# Bond-order-conservation barrier for surface dissociation

An adsorbed molecule AB dissociates into adsorbed A and adsorbed B. The problems below derive the estimate

$$E^*=\frac12\left[H+\frac{Q_AQ_B}{Q_A+Q_B}\right],\qquad H=D_{AB}+Q_{AB}-Q_A-Q_B,$$

and apply it to a model of nitric oxide, used as a process gas, on a platinum electrode with a (111) surface.

## Conventions

- $D_{AB}>0$ is the energy needed to split free AB into free A and free B.
- $Q_A$, $Q_B$ and $Q_{AB}$ are positive binding energies of A, B and AB, each adsorbed alone on the surface.
- All energies are differences between potential minima. The reaction enthalpy $H$ is identified with the reaction energy built from them, so zero-point and thermal terms are left out by definition.
- $H<0$ means that dissociation of the adsorbed molecule is exothermic. The products are A and B on separate sites, without mutual interaction.
- $E^*$ is measured from adsorbed AB.

## Problem 1: The energy of one bond as a function of its order

An atom with binding energy $Q$ interacts with a surface site through a Morse potential of range $w$ and equilibrium distance $r_0$,

$$E(r)=Q\left[\left(1-e^{-(r-r_0)/w}\right)^2-1\right].$$

Define the bond order $x=e^{-(r-r_0)/w}$. Express the energy through $x$, and find the cost of reducing the order below one.

### Solution

Substituting $x$ gives

$$E(x)=Q\left[(1-x)^2-1\right]=-Q(2x-x^2).$$

At $r=r_0$ the order is $x=1$ and the energy is $-Q$. As $r\to\infty$, both $x$ and $E$ go to zero. Stretching the bond from equilibrium to infinity therefore takes $x$ from 1 to 0.

Relative to the full bond, the cost of a reduced order is

$$E(x)-E(1)=Q(1-x)^2.$$

This cost is quadratic in the missing order $1-x$. The range $w$ has dropped out, so the binding energy $Q$ is the one parameter that remains.

## Problem 2: Two atoms that share one site

Atoms A and B are bound to the same surface site, and no A–B bond is left. Two premises describe this pair:

1. Its energy is the sum of two Morse terms, one for each atom.
2. The total bond order at the shared site is conserved at one, so $x_A+x_B=1$.

Find the lowest energy of the pair and compare it with that of two atoms on separate sites.

### Solution

On separate sites each atom has order one, and the energy is $-(Q_A+Q_B)$. By Problem 1, sharing adds the cost

$$P=Q_A(1-x_A)^2+Q_B(1-x_B)^2.$$

With $x_B=1-x_A$ this becomes

$$P(x_A)=Q_A(1-x_A)^2+Q_Bx_A^2.$$

Setting the derivative to zero,

$$-2Q_A(1-x_A)+2Q_Bx_A=0,$$

gives

$$x_A=\frac{Q_A}{Q_A+Q_B},\qquad x_B=\frac{Q_B}{Q_A+Q_B}.$$

The second derivative is $2(Q_A+Q_B)>0$, so this point is a minimum. The atom with the larger binding energy receives the larger share of the bond order. Inserting the two orders yields

$$P_{\min}=\frac{Q_AQ_B^2+Q_BQ_A^2}{(Q_A+Q_B)^2}=\frac{Q_AQ_B}{Q_A+Q_B}\equiv V.$$

The lowest energy of the sharing pair is thus

$$E_{\text{pair}}=-(Q_A+Q_B)+V.$$

The quantity $V$ is the energy released when the two atoms move to separate sites. Each of the factors $Q_A/(Q_A+Q_B)$ and $Q_B/(Q_A+Q_B)$ is below one, so $V$ is smaller than either binding energy. For $Q_A=Q_B=Q$ it equals $Q/2$.

## Problem 3: The crossing and its height

While the A–B bond exists, the total bond order of the complex is held at one. Once that bond is gone, the atoms may move apart until each has order one at its own site. The atomic curve therefore starts at $x_A+x_B=1$ and ends at $x_A+x_B=2$. Take the lowest point of its start as the crossing, where the molecular curve passes over into the atomic curve.

Find the height of the crossing above adsorbed AB. Show that the energy falls along the atomic curve if both missing orders shrink in proportion.

### Solution

Put the energy zero at free A, free B and the bare surface. Adsorbed AB then lies at $-(D_{AB}+Q_{AB})$, because forming AB releases $D_{AB}$ and adsorbing it releases $Q_{AB}$. Subtracting this level from every other one gives the following table.

| State | Energy from free atoms | Energy from adsorbed AB |
|---|---|---|
| Adsorbed AB | $-(D_{AB}+Q_{AB})$ | $0$ |
| Free AB | $-D_{AB}$ | $Q_{AB}$ |
| Crossing | $-(Q_A+Q_B)+V$ | $H+V$ |
| A and B on separate sites | $-(Q_A+Q_B)$ | $H$ |

The last row reproduces $H=D_{AB}+Q_{AB}-Q_A-Q_B$. The crossing has the energy of the sharing pair from Problem 2, so its height is $H+V$.

For the path beyond the crossing, write $p=Q_A/(Q_A+Q_B)$ and let $t$ run from 0 to 1:

$$1-x_A=(1-t)(1-p),\qquad 1-x_B=(1-t)p.$$

The total order is then $1+t$, as required at both ends. The cost relative to separate sites is

$$(1-t)^2\left[Q_A(1-p)^2+Q_Bp^2\right]=(1-t)^2V.$$

It decreases steadily from $V$ to zero. This part of the path adds no further barrier.

## Problem 4: The barrier and its range

The transition state is placed between two limits. In the barrier-free limit it lies at the level of adsorbed AB. In the other limit it lies at the crossing. The model's premise is that it sits midway in energy.

Derive the forward and reverse barriers. Determine for which $H$ both are non-negative.

### Solution

Measured from adsorbed AB, the two limits are $0$ and $H+V$. Their mean is

$$E^*=\frac{0+(H+V)}{2}=\frac12\left[H+\frac{Q_AQ_B}{Q_A+Q_B}\right].$$

The reverse process starts from the separated atoms at $H$, so its barrier is

$$E^*_{\text{rev}}=E^*-H=\frac12(V-H).$$

The two barriers add up to $V$. A thermoneutral reaction, $H=0$, has $E^*=E^*_{\text{rev}}=V/2$.

The forward barrier is non-negative for $H\ge -V$, and the reverse barrier for $H\le V$. The midpoint formula therefore applies for

$$-V\le H\le V.$$

Any path from reactant to product must reach the higher of its two end levels. Outside the stated range the midpoint lies below that level and cannot be the energy of a transition state. The estimate is then replaced by the higher end level:

- for $H<-V$, $E^*=0$;
- for $H>V$, $E^*=H$.

These values join the midpoint formula continuously, since it gives $0$ at $H=-V$ and $V$ at $H=V$.

The plot below shows the midpoint formula and the higher end level against the reaction enthalpy, with all energies in units of $V$. The two lines meet at $H=-V$ and $H=V$; between these points the midpoint lies above the end level, and outside them it lies below. The estimate $E^*$ follows whichever line is higher.

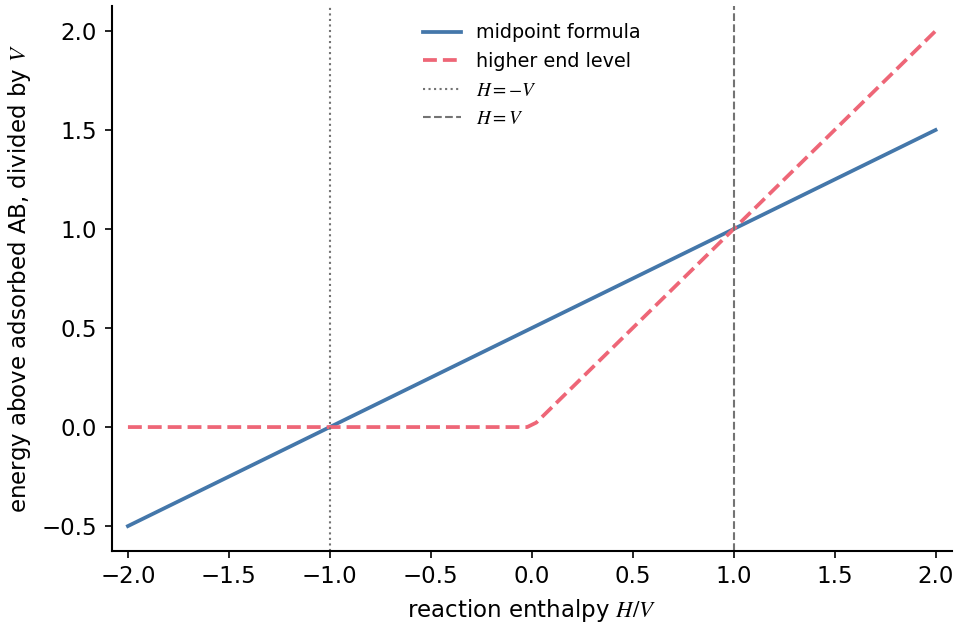

For a molecule arriving from the gas, the transition state is referred to free AB. By the table in Problem 3 its energy is then $E^*-Q_{AB}$. A negative value places the transition state below the free molecule.

## Problem 5: Response to the binding energies

Work inside the range $-V<H<V$.

1. Find how $E^*$ responds to each input energy.
2. Consider a series of model surfaces on which $Q_A$ and $Q_B$ change by a common factor, while $D_{AB}$ and $Q_{AB}$ stay fixed. Find the slope of $E^*$ against $H$.

### Solution

**Separate inputs.** Both $H$ and $V$ depend on $Q_A$, with

$$\frac{\partial H}{\partial Q_A}=-1,\qquad \frac{\partial V}{\partial Q_A}=\left(\frac{Q_B}{Q_A+Q_B}\right)^2.$$

Hence

$$\frac{\partial E^*}{\partial Q_A}=-\frac12\left[1-\left(\frac{Q_B}{Q_A+Q_B}\right)^2\right]<0.$$

The derivative with respect to $Q_B$ follows by exchanging A and B. Stronger binding of either atom lowers the barrier. The response is larger for the atom with the larger binding energy, because the subtracted square contains the share of its partner.

The energies $D_{AB}$ and $Q_{AB}$ enter through $H$ alone, so

$$\frac{\partial E^*}{\partial D_{AB}}=\frac{\partial E^*}{\partial Q_{AB}}=\frac12.$$

**Common factor.** Let $S=Q_A+Q_B$. The share $p=Q_A/S$ stays fixed, and

$$H=D_{AB}+Q_{AB}-S,\qquad V=Sp(1-p).$$

Dividing the derivatives of $E^*$ and $H$ with respect to $S$ gives

$$\frac{dE^*}{dH}=\frac{1-p(1-p)}{2}.$$

The barrier is thus linear in the reaction enthalpy along the series. Since $0<p(1-p)\le 1/4$, the slope is at least $3/8$ and less than $1/2$. It lies below $1/2$ because weaker atomic binding raises $H$ but lowers $V$.

## Problem 6: Nitric oxide on a Pt(111) electrode

Let A be N and B be O. The model of NO on Pt(111) uses these assumed energies:

- $D_{NO}$ = 6.5 eV
- $Q_N$ = 4.8 eV
- $Q_O$ = 3.6 eV
- $Q_{NO}$ = 1.5 eV

The coverage is low enough that every adsorbed NO has free neighbouring sites.

1. Calculate the forward and reverse barriers.
2. Compare dissociation with desorption at 500 K. Both are first-order steps with rate constants $k=\nu e^{-E/k_BT}$. The assumed prefactors are $\nu_{\text{dis}}$ = 10¹³ s⁻¹ and $\nu_{\text{des}}$ = 10¹⁶ s⁻¹. Desorption has the activation energy $Q_{NO}$, which presumes adsorption without a barrier.
3. Find how the barrier changes when both atomic binding energies are scaled by 0.9 or 1.1.

### Solution

**Barriers.** The reaction enthalpy is

$$H=D_{NO}+Q_{NO}-Q_N-Q_O,$$

which gives -0.40 eV. The energy released on leaving the shared site, $V=Q_NQ_O/(Q_N+Q_O)$, is 2.06 eV. Since $-V<H<V$, the midpoint formula applies.

The crossing lies 1.66 eV above adsorbed NO. Half of this height is the dissociation barrier:

**$E^*$ = 0.83 eV.**

The reverse barrier, for recombination of adsorbed N and O into adsorbed NO, is $E^*-H$ = 1.23 eV. It exceeds the forward barrier because $H$ is negative. Referred to free NO, the transition state has the energy $E^*-Q_{NO}$ = -0.67 eV, so it lies below the free molecule.

**Competition with desorption.** The ratio of the rate constants is

$$\frac{k_{\text{dis}}}{k_{\text{des}}}=\frac{\nu_{\text{dis}}}{\nu_{\text{des}}}\exp\left(\frac{Q_{NO}-E^*}{k_BT}\right).$$

At 500 K it equals 5860, so dissociation is the faster step in the model. The exponent is positive and shrinks on heating, while the prefactors favour desorption. The two rate constants become equal at

$$T_\times=\frac{Q_{NO}-E^*}{k_B\ln(\nu_{\text{des}}/\nu_{\text{dis}})},$$

which is 1130 K. Below $T_\times$ dissociation is faster, and above it desorption is faster.

**Changed atomic binding.** Scaling $Q_N$ and $Q_O$ together, with $D_{NO}$ and $Q_{NO}$ fixed, gives three model surfaces:

| Factor on $Q_N$ and $Q_O$ | $H$ (eV) | $V$ (eV) | $E^*$ (eV) |
|---|---|---|---|
| 0.9 | 0.44 | 1.85 | 1.15 |
| 1 | -0.40 | 2.06 | 0.83 |
| 1.1 | -1.24 | 2.26 | 0.51 |

All three satisfy $-V<H<V$. The slope of $E^*$ against $H$ is 0.378, as given by the formula of Problem 5.

The separate derivatives show how the assumed energies control the result. Per eV of added binding, the barrier initially falls by 0.408 eV for N and by 0.337 eV for O. An error in $Q_N$ therefore shifts the barrier more than an equally small error in $Q_O$. The barriers, the rate ratio and $T_\times$ all rest on assumed parameters and are results for this model of NO on Pt(111).